## How can a phosphorus emitter raise the interstitial concentration below it when the surface holds interstitials at equilibrium?

**Question.** I am modelling a boron base below a phosphorus emitter during an anneal at 1000 °C. Both dopants move as neutral pairs with self-interstitials. The surface keeps the free interstitials at their equilibrium concentration, and there are no other sources or sinks. What is the interstitial supersaturation as a function of depth, and how far does it push the base downward?

---

**Answer.** Each phosphorus atom that moves inward as a pair carries an interstitial with it. If interstitials do not accumulate, an equal number must diffuse back to the surface as free interstitials. That return flow needs a higher free concentration inside than at the surface. The balance can be integrated in closed form:

$$
s(x)=\frac{1+P_s}{1+P(x)},\qquad
P(x)=\frac{D_i\,C(x)\,n(x)/n_i}{D_I C_I^*},\qquad P_s=P(0).
$$

Here $s$ is the free interstitial concentration divided by its equilibrium value. Below the phosphorus profile $P=0$, so that $s=1+P_s$.

### Premises and conventions

Depth $x$ runs from the surface, $x=0$, to a lower boundary, $x=L$. A positive flux points inward. The concentration of substitutional, singly ionised phosphorus is $C(x,t)$, and it falls with depth to zero.

1. Free interstitials are neutral. Their diffusivity $D_I$ and equilibrium concentration $C_I^*$ are uniform, and $s=C_I/C_I^*$.
2. Substitutional phosphorus is immobile. It moves as neutral pairs $X=(\mathrm{PI})^0$ of uniform diffusivity $D_X$ and concentration $C_X\ll C$.
3. Pairing is in local equilibrium, the reacting species are dilute, and the carriers obey $np=n_i^2$ with uniform $n_i$.
4. Vacancies, clusters and other bulk sinks or sources of interstitials are absent.
5. The surface fixes $s(0)=1$. No interstitial crosses $x=L$, free or paired.
6. Transport is quasi-steady: the rate at which free and paired interstitials accumulate is set to zero in their balance. The phosphorus profile may still change with time.
7. Boron is first treated as a tracer, whose pairs are left out of the interstitial balance. Step 5 puts them back.

### Step 1: The flux of phosphorus pairs

The pairing reaction, balanced in charge, is

$$
\mathrm{P}^+ + \mathrm{I}^0 + e^- \rightleftharpoons (\mathrm{PI})^0 .
$$

The law of mass action, with equilibrium constant $K$, gives

$$
C_X=K\,C\,C_I\,n=K\,C_I^*\,n_i\;C\,\frac{n}{n_i}\,s .
$$

Multiply by $D_X$ and collect the uniform factors in one coefficient:

$$
D_XC_X=D_i\,C\,\frac{n}{n_i}\,s,\qquad D_i=D_XK C_I^*n_i .
$$

A neutral pair has no drift term, so its flux follows from Fick's law alone:

$$
J_X=-D_X\frac{\partial C_X}{\partial x}
=-\frac{\partial}{\partial x}\left(D_i\,C\,\frac{n}{n_i}\,s\right).
$$

For $n=n_i$ and $s=1$ this becomes $J_X=-D_i\,\partial C/\partial x$. Thus $D_i$ is the phosphorus diffusivity under intrinsic conditions with equilibrium interstitials.

The electric field is already contained in $n$. Expanding the derivative gives

$$
J_X=-D_i\frac{n}{n_i}s\left[\frac{\partial C}{\partial x}
+C\frac{\partial\ln n}{\partial x}
+C\frac{\partial\ln s}{\partial x}\right].
$$

With $n=n_i\exp(q\psi/k_BT)$ and field $E=-\partial\psi/\partial x$, the middle term contributes the flux $+D_i(n/n_i)s\,C\,qE/k_BT$. This is the drift of a singly charged positive donor, so a separate drift term would count the field twice.

### Step 2: Conservation of interstitials

Let $G$ be the net rate of pair formation per volume. Each pair formed removes one free interstitial:

$$
\frac{\partial C_I}{\partial t}=-\frac{\partial J_I}{\partial x}-G,\qquad
\frac{\partial C_X}{\partial t}=-\frac{\partial J_X}{\partial x}+G .
$$

Adding the equations cancels $G$:

$$
\frac{\partial}{\partial t}(C_I+C_X)=-\frac{\partial}{\partial x}(J_I+J_X).
$$

Integrate from $x$ to $L$ and use $J_I(L)+J_X(L)=0$:

$$
J_I(x)+J_X(x)=\frac{\partial}{\partial t}\int_x^L (C_I+C_X)\,dx' .
$$

The right side is the rate of accumulation below $x$. Premise 6 sets it to zero, so at every depth

$$
J_I+J_X=0 .
$$

The individual fluxes need not vanish. Phosphorus pairs can flow inward while free interstitials flow outward at the same rate.

### Step 3: Integration

Neutral free interstitials also obey Fick's law:

$$
J_I=-D_IC_I^*\frac{\partial s}{\partial x}.
$$

By the definition of $P$, the pair flux can be written with the same prefactor:

$$
J_X=-D_IC_I^*\frac{\partial (Ps)}{\partial x}.
$$

Their sum is zero, hence

$$
-D_IC_I^*\frac{\partial}{\partial x}\bigl[s(1+P)\bigr]=0 .
$$

The bracket is therefore independent of depth. At the surface $s=1$ and $P=P_s$, which fixes its value:

$$
s(x)\,[1+P(x)]=1+P_s
\quad\Longrightarrow\quad
\boxed{\,s(x)=\frac{1+P_s}{1+P(x)}\,}.
$$

The same result follows from separating the variables. The balance reads $\partial\ln s/\partial x=-(\partial P/\partial x)/(1+P)$, and integration from the surface gives $\ln s=\ln(1+P_s)-\ln(1+P)$.

To see how $s$ varies with depth, we need the dependence of $P$ on $C$. In the emitter, local charge neutrality $n-p=C$ and $p=n_i^2/n$ give $n^2-Cn-n_i^2=0$. The positive root is

$$
n=\frac C2+\sqrt{\frac{C^2}{4}+n_i^2}.
$$

Differentiation then yields

$$
\frac{d(Cn)}{dC}=n\left(1+\frac{C}{\sqrt{C^2+4n_i^2}}\right)>0 .
$$

So $P$ falls with depth when $C$ does, and $s$ rises from 1 at the surface to $1+P_s$ where the phosphorus ends.

The pumping can also be read from the fluxes. Since $D_IC_I^*\,\partial s/\partial x=J_X$,

$$
s(x)-1=\frac{1}{D_IC_I^*}\int_0^x J_X\,dx' .
$$

An inward pair flux raises $s$, and a smaller $D_IC_I^*$ requires a larger rise to return the same number of interstitials.

### Step 4: What this does to the phosphorus itself

Insert $s$ into the pair flux:

$$
J_X=-D_IC_I^*(1+P_s)\frac{\partial}{\partial x}\left(\frac{P}{1+P}\right)
=-D_IC_I^*\frac{1+P_s}{(1+P)^2}\frac{\partial P}{\partial x}.
$$

With the same phosphorus profile but $s=1$ everywhere, the flux would be $-D_IC_I^*\,\partial P/\partial x$. The ratio of the two is

$$
r=\frac{1+P_s}{(1+P)^2}.
$$

- **At the surface,** $P=P_s$ and $r=1/(1+P_s)$. The rising $s$ opposes the inward pair flux.
- **In the deep tail,** $P\to0$ and $r\to1+P_s$. There $C\ll n_i$ also gives $n\to n_i$, so the phosphorus diffusivity tends to $(1+P_s)D_i$.
- **The crossover,** $r=1$, lies at $P=\sqrt{1+P_s}-1$.

The emitter therefore retards its own diffusion near the surface and enhances it in the tail.

### Step 5: What this does to the boron base

Let boron also move only as neutral pairs, through $\mathrm{B}^-+\mathrm{I}^0+h^+\rightleftharpoons(\mathrm{BI})^0$. The argument of Step 1, with holes in place of electrons, gives

$$
J_B=-\frac{\partial}{\partial x}\left(D_B\,C_B\,\frac{p}{n_i}\,s\right),
$$

where $D_B$ is the boron diffusivity at $p=n_i$ and $s=1$.

Consider a base that lies entirely below the phosphorus profile, and set $p=n_i$ there. With $P=0$, the supersaturation is the constant $S=1+P_s$, and

$$
J_B=-S D_B\frac{\partial C_B}{\partial x}.
$$

The boron diffusivity is multiplied by $S$, although no phosphorus is present in the base. This factor depends on the phosphorus surface concentration but not on the shape of the profile. If the surface concentration is held fixed, $S$ stays fixed while the emitter deepens.

**Putting the boron pairs back.** Define $P_B=D_BC_B/(D_IC_I^*)$ for $p=n_i$. The zero-flux condition then makes $s(1+P+P_B)$ uniform. With no boron at the surface, the supersaturation in the base becomes

$$
s=\frac{1+P_s}{1+P_B}.
$$

The tracer treatment therefore omits the factor $1/(1+P_B)$.

**Displacement of the lower base edge.** Let $y$ be the depth measured from the centre of the boron layer. The initial profile is a Gaussian of areal dose $Q$ and standard deviation $\sigma_0$. Its tails are continued without boundaries, with the same $s$ throughout. Then

$$
C_B=\frac{Q}{\sqrt{2\pi}\,\sigma}\exp\left(-\frac{y^2}{2\sigma^2}\right),
\qquad
\sigma^2=\sigma_0^2+2sD_Bt .
$$

To verify this, put $v=\sigma^2$. Differentiating the Gaussian gives

$$
\frac{\partial C_B}{\partial v}
=\frac{C_B}{2}\left(\frac{y^2}{v^2}-\frac1v\right)
=\frac12\frac{\partial^2C_B}{\partial y^2}.
$$

Since $dv/dt=2sD_B$, the chain rule yields $\partial C_B/\partial t=sD_B\,\partial^2C_B/\partial y^2$, as required.

Let the collector contain a uniform concentration $N_c$ of immobile donors. The lower base edge is where $C_B=N_c$:

$$
y_f(s)=\sigma\sqrt{2\ln\frac{Q}{\sqrt{2\pi}\,\sigma N_c}} .
$$

This holds while the peak boron concentration exceeds $N_c$. Compare two independent one-dimensional columns, one below the emitter with $s=S$ and one without an emitter with $s=1$. The emitter push is

$$
\Delta=y_f(S)-y_f(1).
$$

### Numerical illustration at 1000 °C

Take a model semiconductor structure with the following inputs. The first four are assumed transport and carrier parameters, so the results belong to this model.

| Quantity | Value |
|---|---:|
| Intrinsic carrier concentration $n_i$, assumed | 10¹⁹ cm⁻³ |
| Phosphorus diffusivity $D_i$, assumed | 10⁻¹⁴ cm² s⁻¹ |
| Boron diffusivity $D_B$, assumed | 1.5 × 10⁻¹⁴ cm² s⁻¹ |
| Interstitial transport product $D_IC_I^*$, assumed | 5 × 10⁶ cm⁻¹ s⁻¹ |
| Fixed phosphorus surface concentration | 2 × 10²⁰ cm⁻³ |
| Anneal time $t$ | 600 s |
| Boron dose $Q$ | 10¹³ cm⁻² |
| Initial standard deviation $\sigma_0$ | 50 nm |
| Collector donor concentration $N_c$ | 10¹⁶ cm⁻³ |

**Supersaturation.** Neutrality at the surface gives $n/n_i=$ 20.0. Therefore

$$P_s=\frac{D_iC(0)\,n(0)/n_i}{D_IC_I^*}$$

equals 8.02, and the supersaturation below the emitter is $S=$ 9.02.

The formula gives these values along the phosphorus profile, where $r$ is the flux ratio from Step 4:

| $C$ (cm⁻³) | $n/n_i$ | $P$ | $s$ | $r$ |
|---:|---:|---:|---:|---:|
| 2 × 10²⁰ | 20.0 | 8.02 | 1 | 0.111 |
| 10²⁰ | 10.1 | 2.02 | 2.99 | 0.989 |
| 3 × 10¹⁹ | 3.30 | 0.198 | 7.53 | 6.28 |
| 10¹⁹ | 1.62 | 0.0324 | 8.74 | 8.46 |
| 0 | 1 | 0 | 9.02 | 9.02 |

The crossover from retarded to enhanced phosphorus flux lies at $P=$ 2.00.

**Base.** The initial boron peak is 7.98 × 10¹⁷ cm⁻³. There $P_B=$ 0.00239, which is below one hundredth, so the boron pairs would lower $s$ by less than one percent. Neutrality with the collector donors included would give $p/n_i=$ 1.04 at this peak; the calculation uses the stated premise $p/n_i=1$.

| Column | $s$ | Final $\sigma$ (nm) | Lower edge $y_f$ (nm) |
|---|---:|---:|---:|
| Without emitter | 1 | 65.6 | 188 |
| Below emitter | 9.02 | 137 | 355 |

The lower edge of the base below the emitter is deeper by

**$\Delta=$ 168 nm.**

Step 5 gives the final boron profiles in the two columns, plotted here for an anneal of 600 s, a dose of 10¹³ cm⁻² and an initial standard deviation of 50 nm. Below the emitter the peak is lower and the tail reaches deeper, so the profile meets the collector concentration $N_c=$ 10¹⁶ cm⁻³ at a greater depth. The distance between the two marked edges is the emitter push $\Delta$.

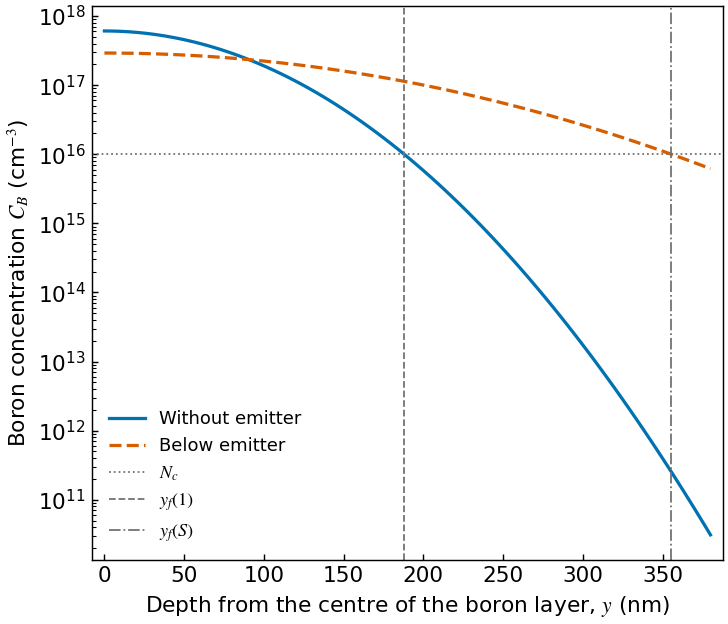

